## Problem: counting foreign ions in molten NaCl

I take a single liquid phase at 1100 K and fixed pressure. NaCl is component 1, the solvent.

**Data**

- Three separate melts, each with one solute, CaCl₂, KF or KCl, at mole fraction $x_2=n_2/(n_1+n_2)$ equal to 0.02.
- One mixed melt with 0.94 mol NaCl, 0.01 mol CaCl₂, 0.02 mol KF and 0.03 mol KCl.

**Model.** The salts are fully dissociated into Na⁺, K⁺, Ca²⁺, Cl⁻ and F⁻. Cations are distributed at random over cation positions and anions over anion positions, with one position per ion. The rest of the Gibbs energy is linear in the amounts of the salts. All numbers below are results of this model.

**Wanted**

1. The activity of NaCl and its change of chemical potential in each of the three melts, compared with the limiting law.
2. The rise of each solute's chemical potential when its $x_2$ is doubled.
3. The description of the KF melt with K₂F₂ as the formula unit.
4. The activities of NaCl and NaF in the mixed melt.

## Solution

### Changing the components

Let new components be $C_k=\sum_i\nu_{ki}A_i$, with $\nu_{ki}$ an invertible matrix. An amount $N_k$ of each $C_k$ contains $n_i=\sum_k\nu_{ki}N_k$ of the old components. At fixed $T$ and $p$,

$$dG=\sum_i\mu_i\,dn_i=\sum_k\Big(\sum_i\nu_{ki}\mu_i\Big)dN_k .$$

The coefficient of $dN_k$ is the new chemical potential:

$$\mu_{C_k}=\sum_i\nu_{ki}\,\mu_i .$$

I define activities by $\mu=\mu^{\rm ref}+RT\ln a$ and combine the reference potentials with the same coefficients. Then $a_{C_k}=\prod_i a_i^{\nu_{ki}}$. Doubling a formula unit therefore squares its activity.

### Activities from the ion fractions

Let salt $k$ contain $b_{kj}$ ions of kind $j$ per formula unit, so that $N_j=\sum_k b_{kj}n_k$ is the amount of ion $j$. Let $X_j$ be the fraction of ion $j$ among the ions of its own sign. Counting the random arrangements with Stirling's formula gives

$$G=\sum_k n_k h_k+RT\sum_j N_j\ln X_j ,$$

where $h_k$ depends on $T$ and $p$ alone.

When I differentiate the second term with respect to $N_j$, the logarithm gives $\ln X_j$. The derivatives of the fractions add $1-1=0$. Hence

$$\mu_k=h_k+RT\sum_j b_{kj}\ln X_j,\qquad a_k=\prod_j X_j^{b_{kj}} .$$

The reference potential is $h_k$. For NaCl it is the potential $\mu_1^\circ$ of the pure melt, where $X_{\rm Na}=X_{\rm Cl}=1$. For a solute it is the constant left after subtracting $RT\ln a_k$, and I do not need its value.

### The limiting laws

Now I take one solute in NaCl. An ion is foreign if it is neither Na⁺ nor Cl⁻. Let $b_j$ be the number of foreign ions of kind $j$ per formula unit, and $\nu=\sum_{\rm foreign}b_j$.

As $x_2\to0$, each foreign fraction tends to $b_jx_2$, because NaCl supplies one cation and one anion per formula unit. The fractions of Na⁺ and Cl⁻ tend to 1. Therefore

$$a_2\to\Big(\prod_{\rm foreign}b_j^{\,b_j}\Big)x_2^{\,\nu}.$$

For the solvent, $a_1=X_{\rm Na}X_{\rm Cl}$. Each factor is 1 minus the foreign fractions of that sign, so to first order

$$\ln a_1\to-\nu x_2 .$$

The chloride of CaCl₂ and KCl is not foreign, so both have $\nu=1$. KF brings two foreign ions and has $\nu=2$.

### 1 and 2. The three separate melts

For these three solutes the model gives closed forms at finite $x_2$. With CaCl₂ or KCl, $X_{\rm Na}=1-x_2$ and $X_{\rm Cl}=1$. With KF, both fractions are $1-x_2$. So

$$a_1=(1-x_2)^\nu,\qquad a_2=x_2^{\,\nu}.$$

These satisfy the Gibbs–Duhem relation, since $(1-x_2)\,d\ln a_1+x_2\,d\ln a_2=(-\nu+\nu)\,dx_2=0$.

The thermal energy per mole is $RT$ = 9.146 kJ/mol. Doubling $x_2$ raises $\mu_2$ by $\nu RT\ln2$.

| Solute | Foreign ions | $\nu$ | $a_1$ | $\mu_1-\mu_1^\circ$ (J/mol) | $-\nu RTx_2$ (J/mol) | Rise of $\mu_2$ (kJ/mol) |
|---|---|---|---|---|---|---|
| CaCl₂ | Ca²⁺ | 1 | 0.9800 | −184.8 | −182.9 | 6.339 |
| KCl | K⁺ | 1 | 0.9800 | −184.8 | −182.9 | 6.339 |
| KF | K⁺, F⁻ | 2 | 0.9604 | −369.5 | −365.8 | 12.68 |

In all three melts the limiting law gives a lowering of $\mu_1$ that is 1.0 % too small, because $\nu$ cancels from the ratio of the two expressions.

How does the limiting law fare when more solute is added? The plot shows $\mu_1-\mu_1^\circ$ against $x_2$ at 1100 K, from the closed forms of the model and from the limiting law $-\nu RTx_2$. Each full curve starts along its straight line and then falls increasingly below it, and at every $x_2$ KF lowers $\mu_1$ twice as much as CaCl₂ or KCl.

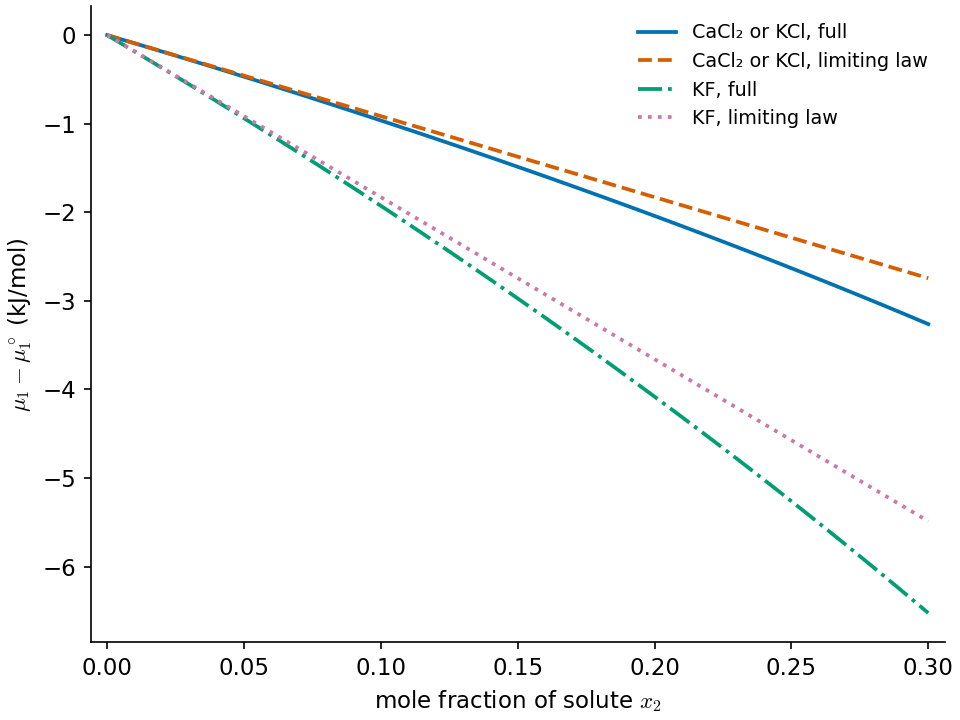

### 3. K₂F₂ as the formula unit

The same melt has half as many solute units. Its new mole fraction is

$$y=\frac{x_2/2}{1-x_2+x_2/2}=\frac{x_2}{2-x_2},$$

which is 0.01010. One K₂F₂ gives four foreign ions, so $\ln a_1\to-4y\to-2x_2$, the same limit as before. The solute activity changes from $x_2^2$ = 4.00 × 10⁻⁴ to its square, 1.60 × 10⁻⁷.

The general law gives $a_{\rm K_2F_2}\to2^2\,2^2\,y^4=16y^4$. With $y\to x_2/2$ this is $x_2^4$, as the squaring rule requires.

### 4. The mixed melt

The ions are pooled before I form the fractions. The total of cations is 1.00 mol and that of anions 1.01 mol, so

- $X_{\rm Na}$ = 0.9400 and $X_{\rm K}$ = 0.05000,
- $X_{\rm Cl}$ = 0.9802 and $X_{\rm F}$ = 0.01980.

The solvent activity is $a_{\rm NaCl}=X_{\rm Na}X_{\rm Cl}$ = 0.9214, which lowers its chemical potential by 748.8 J/mol.

To first order the foreign ions add:

$$\ln a_{\rm NaCl}\to-(x_{\rm CaCl_2}+2x_{\rm KF}+x_{\rm KCl}),$$

which is −0.0800, against −0.0819 from the full expression.

NaF was not weighed in, but it is a combination of the components:

$$\mathrm{NaF}=\mathrm{NaCl}+\mathrm{KF}-\mathrm{KCl},\qquad \mu_{\rm NaF}=\mu_{\rm NaCl}+\mu_{\rm KF}-\mu_{\rm KCl}.$$

With its reference potential formed in the same way,

$$a_{\rm NaF}=\frac{a_{\rm NaCl}\,a_{\rm KF}}{a_{\rm KCl}}=X_{\rm Na}X_{\rm F},$$

which is 0.01861.

I can now replace KF by NaF in the list of components. The same melt then consists of 0.920 mol NaCl, 0.01 mol CaCl₂, 0.0500 mol KCl and 0.02 mol NaF. Each of these three solutes has one foreign ion, and their mole fractions add up to 0.0800. This replacement thus leaves the first-order value of $\ln a_{\rm NaCl}$ unchanged.

The square law for KF does depend on where K⁺ comes from. Here $a_{\rm KF}=X_{\rm K}X_{\rm F}$ = 9.90 × 10⁻⁴, which is 2.48 times $x_{\rm KF}^2$, since KCl supplies K⁺ as well. The law $a_2\propto x_2^{\,\nu}$ holds when the solute is the sole source of its foreign ions.